A laser pulse has melted a thin film except for isolated solid remnants, which I call seeds. While the melt cools, a crystal grows sideways from each seed until it meets other crystals or until the remaining melt nucleates. I call this growth from the seeds super-lateral growth. I want the fraction of the film that it crystallises and the mean area of the grains that it makes, first in terms of the seed density and the growth length, and then in terms of the temperature to which the substrate is preheated.

1. Premises and notation

P1. The film has uniform thickness and each crystal fills that thickness. A volume fraction then equals an area fraction, and I work in the plane.

P2. The seeds are points. I place N of them independently of one another, each with uniform probability, in a square of side L and area S = L². Opposite edges of the square are joined, so that all positions are equivalent, and distances are measured along the shortest route. The areal density is n = N/S. By the large-film limit I mean N → ∞ and S → ∞ at fixed n.

P3. Each seed gives one grain, and all grains start at time t = 0. Where a grain borders on melt, its front advances along the normal with a speed v(t) > 0 that is the same for all grains, directions and places.

P4. A front stops where it meets another grain. Solid that has formed does not melt again and does not pass from one grain to another.

P5. No new crystal forms in the melt before a time tₑ. At tₑ all the remaining melt nucleates, and growth from the seeds ends. This time is the same everywhere and does not depend on the arrangement of the seeds. Whatever is still liquid at tₑ I count as nucleated material, and the word grain is reserved for crystals grown from seeds.

By P3 a grain that has met no other is a disc. Its radius R(t) and the lateral growth length X are

R(t) = ∫₀ᵗ v(t′) dt′,   X = R(tₑ).   (1)

Thus X is a radius, measured from the seed to the front, and an unobstructed grain ends with diameter 2X. Since v is positive, R increases with t and I can use it in place of the time. From n and X I form the pure number

u = πnX²,   (2)

the area of one unobstructed grain multiplied by the seed density. Angle brackets ⟨ ⟩ denote the average over arrangements of the seeds.

2. The probability that a region holds no seed

I fix a region of area a, chosen without reference to the seeds. By P2 a given seed falls inside it with probability a/S and outside it with probability 1 − a/S. The seeds are independent, so these probabilities multiply. There are N!/[k!(N − k)!] ways to choose which k seeds lie inside, and the probability of finding k of them there is

pₖ = N!/[k!(N − k)!] × (a/S)^k × (1 − a/S)^(N − k).   (3)

To take the large-film limit at fixed a and k, I substitute S = N/n and regroup:

pₖ = [(na)^k/k!] × [N(N − 1)…(N − k + 1)/N^k] × (1 − na/N)^(N − k).

The middle factor is a product of k ratios, each of which tends to 1. The logarithm of the last factor is (N − k) ln(1 − na/N). Because ln(1 − y)/y → −1 as y → 0, this logarithm tends to −na. The limit is the Poisson distribution

pₖ = (na)^k exp(−na)/k!,   (4)

and its first member is the probability that the region is empty:

p₀ = exp(−na).   (5)

The shape of the region has not entered, so I may apply (5) to a disc or to a union of discs alike.

I also need the same probability as seen from a seed. If I hold one seed at a chosen position, the other N − 1 remain independent and uniform by P2. The probability that none of them lies in a region of area a is (1 − a/S)^(N − 1). This differs from the k = 0 case of (3) by one factor 1 − a/S, which tends to 1. In the large-film limit, (5) therefore also gives the probability that a region contains no seed other than the one I hold.

3. Which points crystallise, and to which grain they belong

Grains obstruct one another by P4, so I have to prove that the crystallised region can be described by freely growing discs. Take a point P of the film, let s be its nearest seed, and call their distance ρ(P). Points with two equally near seeds lie on bisecting lines between seeds. These lines have zero area, and I leave them out of the argument.

First, P cannot be solid while R(t) < ρ(P). A grain that reaches P has advanced along some path from its own seed. By P3 and (1), the length of the path covered up to time t is at most R(t). Any path from any seed to P has a length of at least ρ(P). The same reasoning shows that no grain reaches any point before R equals the distance of that point from the grain's own seed.

Second, the grain of s does reach P when R(t) = ρ(P). Let Q be a point on the straight segment from s to P, and let s′ be any other seed. The triangle inequality, followed by the fact that s is nearer to P than s′ is, gives

|Q − s′| ≥ |P − s′| − |P − Q| > |P − s| − |P − Q| = |Q − s|.   (6)

The last equality holds because Q lies on the segment. So s is the nearest seed of each point of the segment, and by the first step no other grain can arrive at such a point before the grain of s is due there. The front from s finds melt all along the segment, runs along it at the speed v(t), and arrives at P when R = ρ(P).

I now have two statements. A point has been crystallised from a seed by the time tₑ if ρ(P) ≤ X, and it is left to nucleate if ρ(P) > X. A crystallised point belongs to the grain of its nearest seed. The crystallised region is therefore the union of the discs of radius X about all the seeds. Each grain is the part of its own disc that lies in the Voronoi cell of its seed, the set of points nearer to that seed than to any other. The time dependence of v enters both statements through the single length X.

4. The crystallised fraction

Let χ(P) be 1 if P has been crystallised from a seed by the time tₑ and 0 otherwise. In a window of the film with area Ω, the crystallised fraction for one arrangement of seeds is

F = (1/Ω) ∫ χ(P) d²P,

with the integral taken over the window. The average of an integral is the integral of the average, and ⟨χ(P)⟩ is the probability that ρ(P) ≤ X. By P2 this probability is the same at all points. The mean fraction f = ⟨F⟩ is therefore equal to the probability that one fixed point is crystallised, whatever the window.

By section 3, the fixed point stays liquid up to tₑ when the disc of radius X centred on that point contains no seed. For 2X ≤ L this disc does not overlap itself across the joined edges, and its area is πX². Equation (3) with k = 0 and a = πX² gives the probability that it is empty, and the complement is

f = 1 − (1 − πX²/S)^N.   (7)

In the large-film limit I use (5) instead and obtain the first result:

f = 1 − exp(−πnX²) = 1 − exp(−u).   (8)

The fraction left to nucleate is q = 1 − f = exp(−u). Seed density and growth length enter through u alone, so doubling X has the same effect on the coverage as multiplying n by four.

Equation (4) shows how f differs from u. With a = πX², pₖ is the probability that a point lies in k of the freely grown discs. Adding up the areas of the discs counts such a point k times and gives Σ k pₖ = u per unit area of film. The crystallised fraction counts it once and gives p₁ + p₂ + … = 1 − p₀ = f. The difference u − f is the multiply counted area, and expanding the exponential shows that it begins with u²/2 at small u.

I check (8) by following the fronts. When the free radius is R, each seed carries a circle of circumference 2πR. A point on this circle is still a front between solid and melt if no other seed lies within the distance R of it. By the last paragraph of section 2, that has probability exp(−πnR²). With n seeds per unit area, the mean length of moving front per unit area of film is

ℓ(R) = 2πnR exp(−πnR²).   (9)

When R increases by dR, each piece of moving front sweeps a strip of width dR, so the crystallised fraction increases by ℓ dR. It starts from zero because the seeds are points. With the substitution w = πnR², dw = 2πnR dR,

∫₀^X ℓ(R) dR = ∫₀ᵘ exp(−w) dw = 1 − exp(−u),

which is (8) again.

5. From the average to a single film

Equation (8) is an average over arrangements, whereas one film has one arrangement. To connect the two I bound the variance of F in a fixed window, working in the large-film limit. Let m(P) = 1 − χ(P), so that ⟨m⟩ = q and 1 − F is the mean of m over the window. Squaring that integral and averaging gives

Var F = (1/Ω²) ∫∫ [⟨m(P) m(P′)⟩ − q²] d²P d²P′.   (10)

The product m(P) m(P′) is 1 when both points stay liquid, that is, when the union of the two discs of radius X about P and P′ holds no seed. If r is the distance between the points, this union has area 2πX² − K(r), where K(r) is the area common to the two discs.

For r < 2X the common part consists of two equal circular segments. Each is a sector of half-angle arccos(r/2X), with area X² arccos(r/2X), less a triangle of height r/2 and base 2√(X² − r²/4). Hence

K(r) = 2X² arccos(r/2X) − r √(X² − r²/4),   (11)

where r/2X stands for r/(2X). For r ≥ 2X the discs do not overlap and K = 0. Applying (5) to the union, I find

⟨m(P) m(P′)⟩ = exp[−2πnX² + nK(r)] = q² exp[nK(r)].

The integrand of (10) is thus q²(exp[nK(r)] − 1). It is non-negative, and it vanishes for r ≥ 2X. Extending the integral over P′ from the window to the whole plane cannot decrease it. After that extension the inner integral no longer depends on P, the integral over P supplies a factor Ω, and

Var F ≤ (q²/Ω) ∫₀^(2X) (exp[nK(r)] − 1) 2πr dr.   (12)

The common area cannot exceed the area of one disc, so exp[nK(r)] ≤ exp(u) = 1/q. The domain of integration has area 4πX², and q(1 − q) is at most 1/4. Therefore

Var F ≤ 4πX² q(1 − q)/Ω ≤ πX²/Ω.   (13)

By Chebyshev's inequality, the probability that F differs from f by ε or more is at most Var F/ε², and so at most πX²/(Ωε²). For any ε > 0 this tends to zero as the window grows. In this sense (8) is the crystallised fraction of a single large film.

6. The mean grain area at a finite growth length

Let Aᵢ be the area of the grain grown from seed i. By P3 there are N grains, and by section 3 they do not overlap and together make up the crystallised region. If I take the whole square as the window, then Σ Aᵢ = SF. The mean area by number, in which each grain counts once, is

Ā = (1/N) Σ Aᵢ = SF/N = F/n.   (14)

The seeds are statistically equivalent, so the average of Ā over arrangements equals the expected area ⟨A⟩ of any one grain. Averaging (14) gives ⟨A⟩ = f/n, and in the large-film limit

⟨A⟩ = [1 − exp(−πnX²)]/n = πX² [1 − exp(−u)]/u.   (15)

I can reach the same expression by looking at one grain. Hold its seed at the origin. By section 3, a point at distance r belongs to this grain if r ≤ X and no other seed is nearer to the point. The second condition says that the disc of radius r about the point contains no other seed, which has probability exp(−πnr²). Summing this probability over rings of area 2πr dr gives

⟨A⟩ = ∫₀^X exp(−πnr²) 2πr dr = [1 − exp(−πnX²)]/n,   (16)

in agreement with (15).

For small u the last form of (15) expands as πX²(1 − u/2 + …). The grain area is then set by the growth length, and it tends to the area of the free disc as u → 0. I can also count the grains that remain whole discs. Another seed at distance r puts a bisecting line at distance r/2 from the origin, and this line cuts the disc if r < 2X. A grain is therefore a whole disc when a circle of radius 2X about its seed encloses no other seed. That circle encloses the area 4πX², so by (5) the expected share of such grains is exp(−4u).

7. Full lateral coverage

In the finite square no point is farther than L/√2 from any given seed. If growth continues until X ≥ L/√2, no melt is left to nucleate, F = 1, and the grains are the complete Voronoi cells. Equation (14) then gives Ā = S/N = 1/n for each arrangement of the seeds.

In the large-film limit, (8) gives f < 1 at any finite X, and full coverage means the limit u → ∞. Letting X → ∞ at fixed n in (16), I obtain the second result:

⟨A⟩ → ∫₀^∞ exp(−πnr²) 2πr dr = 1/n.   (17)

The growth length has dropped out, and the seed density sets the grain area. At finite X, equation (15) reads n⟨A⟩ = 1 − q. The relative amount by which the mean grain area falls short of 1/n is therefore equal to the fraction of the film that nucleates.

The value 1/n is a mean by number. If I select a grain by choosing a random point of the crystallised region, I land in grain i with probability Aᵢ/Σ Aⱼ. Writing σ² = (1/N) Σ (Aᵢ − Ā)² for the variance of the areas, I have Σ Aᵢ² = N(Ā² + σ²), and the mean area of a grain selected in this way is

Σ Aᵢ²/Σ Aᵢ = Ā + σ²/Ā.   (18)

At full coverage this area-weighted mean exceeds 1/n whenever the grains differ in area.

8. The largest mean grain area at a required coverage

Suppose that I require a crystallised fraction of at least f₀, with 0 < f₀ < 1. The right side of (8) increases with u, so the requirement is u ≥ u₀, where u₀ = −ln(1 − f₀). In terms of the seed density it reads

n ≥ n₀ = u₀/(πX²).   (19)

At fixed X, adding seeds makes the grains smaller on average. To see this I differentiate the factor that multiplies πX² in (15):

d/du ([1 − exp(−u)]/u) = [(1 + u) exp(−u) − 1]/u².

This is negative for u > 0, because exp(u) > 1 + u. The largest mean area compatible with the requirement is therefore reached at the lowest permitted density n₀, and it is

A₀ = f₀/n₀ = πX² f₀/u₀.   (20)

At a required coverage, the attainable mean grain area is proportional to the square of the lateral growth length.

9. The growth length of a preheated film

To make X a function of the substrate temperature I add three premises, which define a cooling model.

P6. The melt that the fronts have not yet reached has a uniform temperature T(t). Its heat capacity per unit area is C = cb, where c is a constant heat capacity per unit volume and b is the film thickness. It loses heat through a constant conductance per unit area h to a substrate held at the temperature Tₛ. In this model the latent heat released at the fronts passes to the substrate and does not enter the heat balance of that melt.

P7. Growth starts when the melt is at the melting temperature Tₘ. The nucleation of P5 occurs when the melt has cooled to Tₘ − θ, with a fixed undercooling θ > 0. The substrate is colder than this threshold: Tₛ < Tₘ − θ.

P8. The front speed v is constant in time. The quantities v, n, θ, C and h keep their values when Tₛ is changed.

By P6 the heat balance per unit area of melt is

C dT/dt = −h(T − Tₛ).   (21)

I define the cooling time τ = C/h and the temperature difference D = Tₘ − Tₛ. Separating the variables gives d ln(T − Tₛ) = −dt/τ, and with T(0) = Tₘ from P7,

T(t) = Tₛ + D exp(−t/τ).   (22)

Setting T(tₑ) = Tₘ − θ gives D exp(−tₑ/τ) = D − θ. By P7 the right side is positive, so there is a finite solution, tₑ = τ ln[D/(D − θ)]. It contains no seed position, as P5 demands. With constant v, equation (1) becomes X = vtₑ, or

X = vτ ln[(Tₘ − Tₛ)/(Tₘ − θ − Tₛ)].   (23)

Differentiating with respect to the substrate temperature, I get

dX/dTₛ = vτ [1/(D − θ) − 1/D] = vτθ/[D(D − θ)] > 0.   (24)

Preheating therefore enlarges the lateral growth length. By (21) it lowers the heat flux at each temperature of the melt, so the melt takes longer to reach the threshold and the fronts travel farther. Inserting (23) into (8) gives the coverage of the preheated film:

f = 1 − exp(−πn v²τ² ln²[D/(D − θ)]),   (25)

where ln² is the square of the logarithm. As Tₛ approaches Tₘ − θ from below, D − θ tends to zero and X grows without bound. Then f tends to 1 and, by (17), the mean grain area tends to 1/n.

I can also solve for the preheat that gives the coverage f₀ at a given seed density. The condition u = u₀ calls for the growth length X₀ = √[u₀/(πn)]. Exponentiating (23) gives (D − θ)/D = exp[−X₀/(vτ)], so that D = θ/(1 − exp[−X₀/(vτ)]). The substrate temperature needed is

T₀ = Tₘ − θ/(1 − exp[−X₀/(vτ)]).   (26)

By (24), any higher substrate temperature within the range of P7 gives a coverage above f₀.

10. Numerical illustration

I take a model silicon film of thickness b = 100 nm. Its parameters are assumed round values, and the results below are those of the model. I assume a melting temperature Tₘ = 1700 K, a nucleation undercooling θ = 500 K, a heat capacity c = 2.5 × 10⁶ J/(m³ K), a conductance to the substrate h = 10⁶ W/(m² K), a front speed v = 10 m/s and a seed density n = 0.2 µm⁻². The cooling time is then τ = cb/h = 250 ns, and the mean grain area at full coverage is 1/n = 5 µm².

With the substrate unheated, at Tₛ = 300 K, the melt nucleates after tₑ = 110 ns, and (23) gives X = 1.10 µm. Then u = 0.767, and by (8) super-lateral growth crystallises the fraction f = 0.535. The fraction q = 0.465 nucleates. By (15) the mean grain area is 2.68 µm², and the share of grains that remain whole discs is exp(−4u) = 0.0466.

With the substrate preheated to Tₛ = 900 K, which is still below the threshold Tₘ − θ = 1200 K, nucleation is delayed to tₑ = 245 ns and the growth length is X = 2.45 µm. Now u = 3.78, the crystallised fraction is f = 0.977, and the nucleated fraction has fallen to q = 0.0229. The mean grain area is 4.89 µm², short of 1/n by 2.29 per cent. The share of whole discs is 2.7 × 10⁻⁷.

For a square window of side 100 µm, numerical integration of (12) gives an upper bound on the standard deviation of F of 0.0087 without preheating and 0.0035 with it. Both bounds are smaller than a tenth of the gain in coverage, which is 0.442.

Preheating has multiplied X by 2.22 and X² by 4.93. At the fixed seed density the mean grain area has risen by the smaller factor 1.82, since by (15) it cannot pass 1/n.

Finally I require a coverage f₀ = 0.99, for which u₀ = 4.61. At the assumed seed density this calls for X₀ = 2.71 µm, and by (26) for a substrate temperature T₀ = 944 K. If I keep the two substrate temperatures and adjust the seed density instead, (19) demands at least 1.20 seeds per µm² in the unheated film and 0.244 seeds per µm² in the preheated one. By (20) the largest mean grain area at this coverage is 0.824 µm² without preheating and 4.06 µm² with it, larger by the full factor 4.93 gained in X².

How does the preheat needed to cover the film depend on the seed density? I plot the crystallised fraction (25), which also equals n⟨A⟩, against Tₛ for the assumed density n = 0.2 µm⁻² and for four times and a quarter of that density, with Tₘ, θ, τ and v held at the values above. All three curves rise towards 1 as Tₛ approaches the threshold of 1200 K, but the sparser the seeds, the hotter the substrate must be to reach f₀ = 0.99, which the middle curve crosses at T₀ = 944 K.

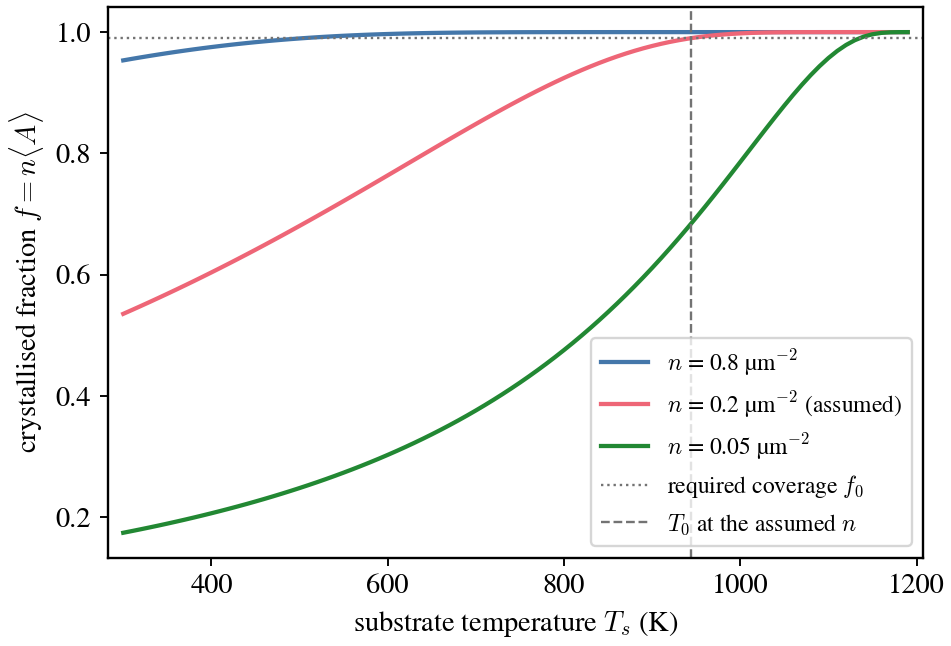

